# Surface-stimulated nucleation: when the barrier vanishes

**Model.** A half-spheroidal reversed domain (base radius $r$, length $l\gg r$) sits on an ideal electrode below a thick ferroelectric memory oxide. The polarisation is rigid at $\pm P_s$, the wall is thin compared with $r$, and the field $E>0$ favours the nucleus. Relative to the unreversed state,

$$U=-ar^2l+brl+\frac{cr^4}{l}-hr^2,$$

$$a=\tfrac{4\pi}{3}P_sE,\quad b=\tfrac{\pi^2}{2}\sigma,\quad c=\frac{4\pi P_s^2\Lambda}{3\varepsilon},\quad h=\pi\gamma .$$

Here $\sigma$ is the wall energy and $\gamma$ the interface gain, both per area, and $\varepsilon$ is the background permittivity. The slender-spheroid depolarising factor is $\Lambda r^2/l^2$ with $\Lambda=\ln(2l/r)-1$, held fixed when $U$ is varied.

## One dimensionless group

Set $r=(b/a)s$, $l=(b\sqrt c/a^{3/2})\lambda$ and $U=(b^3\sqrt c/a^{5/2})u$. Then

$$u=s\lambda-s^2\lambda+\frac{s^4}{\lambda}-\eta s^2,\qquad \eta=\frac{h\sqrt a}{b\sqrt c}.$$

For $s<1$, minimising over $\lambda$ gives $\lambda=s^{3/2}/\sqrt{1-s}$ and

$$v(s)=2s^{5/2}\sqrt{1-s}-\eta s^2,\qquad v'=s\,[f(s)-2\eta],$$

$$f(s)=(5-6s)\sqrt{\frac{s}{1-s}} .$$

Setting $f'=0$ gives $12s^2-18s+5=0$, so $f$ peaks at $s_*=(9-\sqrt{21})/12=$ 0.368, with height 2.13. Below $\eta_c=f(s_*)/2=$ 1.07, there is an embryo (minimum, $s_1$) and a saddle ($s_2$). They merge at $\eta_c$, where

$$a_c=\eta_c^2\,\frac{b^2c}{h^2},\qquad \eta_c^2=1.135.$$

At fixed $b$, $c$ and $P_s$, the coercive field therefore scales as $h^{-2}$.

| Parameter varied | Barrier exists for |
|---|---|
| $a$ | $a<\eta_c^2b^2c/h^2$ |
| $h$ | $h<\eta_c b\sqrt{c/a}$ |
| $b$ | $b>h\sqrt{a/c}/\eta_c$ |
| $c$ | $c>h^2a/(\eta_c^2b^2)$ |

## Limits

Let $\beta=v(s_2)-v(s_1)$. Since $v'=0$ at both points, $d\beta/d\eta=-(s_2^2-s_1^2)$.

**Small $\eta$** (small $a$ or $h$, large $b$ or $c$). Expanding $f=2\eta$ near its zeros gives

$$s_1\simeq\tfrac{4\eta^2}{25}\left(1+\tfrac{28\eta^2}{125}\right),\qquad s_2\simeq\tfrac56-\tfrac{\eta}{3\sqrt5}.$$

Integration from $\beta(0)=25\sqrt5/108$ yields

$$\Delta U\simeq\frac{25\sqrt5}{108}\frac{b^3\sqrt c}{a^{5/2}}-\frac{25}{36}\frac{hb^2}{a^2}+\frac{\sqrt5}{18}\frac{h^2b}{\sqrt c\,a^{3/2}} .$$

The leading embryo radius, $4h^2/(25bc)$, is independent of field.

**Crossover.** The first two terms balance at $\eta_\times=\sqrt5/3$, or $a_\times/a_c=5/(9\eta_c^2)=$ 0.490.

**Near merging.** With $k=-f''(s_*)=$ 15.0, $s_{2,1}\simeq s_*\pm2\sqrt{(\eta_c-\eta)/k}$. Hence

$$\beta\simeq\frac{16s_*}{3\sqrt k}(\eta_c-\eta)^{3/2},\qquad \eta_c-\eta\simeq\frac{\eta_c}{2}\left(1-\frac{E}{E_c}\right).$$

**Large $\eta$** (large $a$ or $h$, small $b$ or $c$). Here $v=-\eta s^2[1-2\sqrt{s(1-s)}/\eta]$. The relative correction is at most $1/\eta$, and the profile falls monotonically.

The scaled barrier $\beta$ is plotted against $\eta$, from the stationary points of $v(s)$ and from the two limiting formulas. The full result falls steadily towards zero at $\eta_c=$ 1.07. The small-$\eta$ expansion turns negative before merging, whereas the near-merging law meets the full curve there and lies above it as $\eta\to0$.

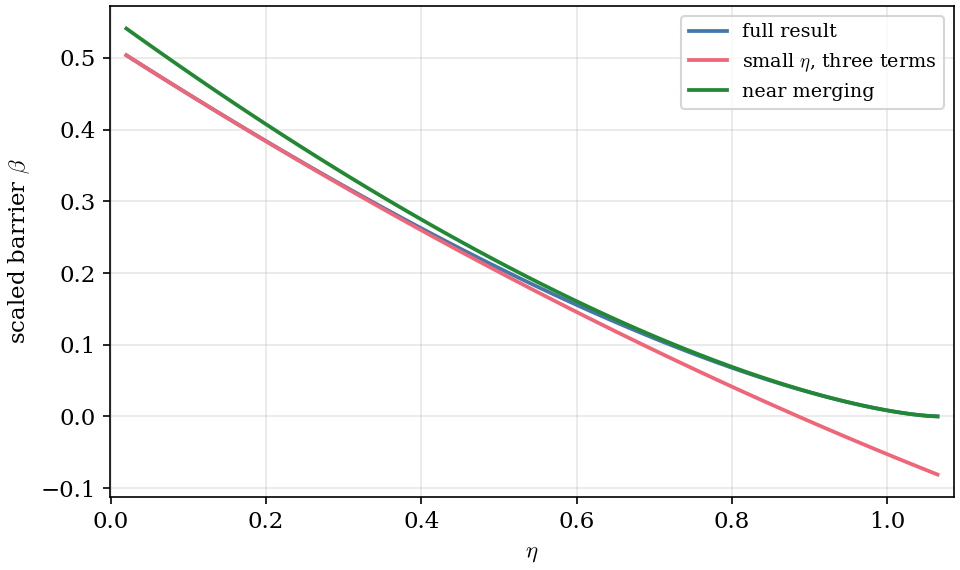

## Near $T_c$

Let $t=1-T/T_c$. For a continuous transition with energy density $-\frac12\alpha tP^2+\frac14\beta_4P^4+\frac12g(P')^2$, the wall is $P=P_s\tanh(x/w)$, with $P_s=\sqrt{\alpha t/\beta_4}$ and $w=\sqrt{2g/(\alpha t)}$. Its energy is $\sigma=4gP_s^2/(3w)$. Thus $P_s=P_0t^{1/2}$ and $\sigma=\sigma_0t^{3/2}$.

A surface energy $-\zeta P$ per area, with $P$ counted along the nucleus, gives $\gamma=2\zeta P_s$. Therefore

$$E_c=\frac{\eta_c^2\pi^2\sigma^2\Lambda}{16\,\varepsilon\zeta^2P_s}\propto t^{5/2}$$

at fixed $\varepsilon,\zeta,\Lambda$. Fixed $\gamma$ would instead give $t^{7/2}$.

**Model numbers.** Assumed parameters are $T_c=$ 400 K, $P_0=$ 0.5 C/m², $\sigma_0=$ 0.1 J/m², $\varepsilon/\varepsilon_0=$ 50 and $\zeta=$ 0.1 V. $\Lambda=$ 3.51 is evaluated at the merging shape at 396 K and then held fixed.

| Quantity at 396 K | Value |
|---|---|
| $E_c$ | 1.11 kV/cm |
| Merging radius | 7.81 nm |
| Merging length | 356 nm |
| Barrier at $E_c/2$ | 1180 $k_BT$ |

Stationarity gives $l/r=2h/[b(5-6s)]$, so every stationary shape here has $l/r>2h/(5b)=$ 25.5. At 398 K, $E_c$ falls to 0.196 kV/cm.